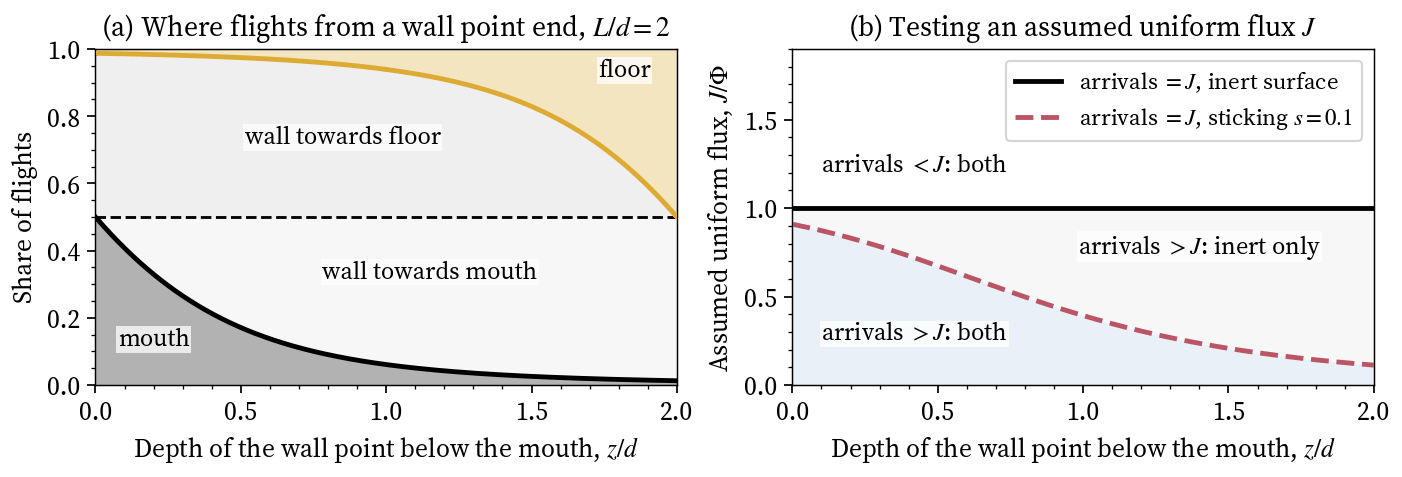

This is a round hole, two diameters deep, closed at the bottom. The gas is so thin that molecules fly from surface to surface, and each surface releases them in random directions by the cosine law. The gas outside is in equilibrium, so molecules enter evenly across the mouth, with directions that follow the same law. I want to explain why, if nothing sticks, every patch of wall is hit equally often, however deep it lies.

Start on the left, with the dark band at the bottom: the share of flights from a wall point that go straight out of the mouth. Follow its upper edge to depth 1. About 6% are left.

Flight paths work equally well backwards, and the mouth sends molecules in just as a releasing surface would. So that 6% also tells us how strongly the mouth feeds this point: it supplies 0.06 of $\Phi$, the flux entering through each unit area of the mouth. The other 94% of the view is wall and floor, which pass on whatever flux $J$ they receive themselves.

Now suppose $J$ is only half of $\Phi$, everywhere in the hole. Our point receives

$$0.06\times1+0.94\times0.5=0.53,$$

in units of $\Phi$. That is more than the 0.5 we assumed, so the flux must rise. Had we assumed a $J$ above $\Phi$, the same sum would come out too low, and the flux would fall. Only at $J=\Phi$ does it balance.

Look at the solid line on the right, where arrivals match the assumption. It is flat. Going deeper weakens the pull towards $\Phi$, but doesn't move the place it pulls to. A tiny view of the mouth is enough, because nothing pulls the other way.

So let's add something that does. Let each hit capture a molecule with probability 0.1. The surfaces now return only nine tenths of what they receive, and our sum becomes

$$0.06+0.9\times0.94\times0.5\approx0.48.$$

Now the point receives too little. Find depth 1, height 0.5 on the right: you are above the dashed curve and below the solid line, where only the inert hole gains.

Stay at height 0.5 and move left until you meet the dashed curve. Read off the depth, then take it across to the left panel. There the mouth's share is about 0.09. That is the share at which the extra supply from the mouth, $0.09\times0.5$, just pays for the captured molecules, $0.1\times0.91\times0.5$. Both are about 0.045.

At any other depth, balance needs a different $J$. The dashed curve slopes, so no single value can satisfy the whole wall, and the uniform flux is gone. The curve isn't the actual flux in a sticking hole, though. Each of its points assumes the same $J$ everywhere, and that is exactly what sticking forbids.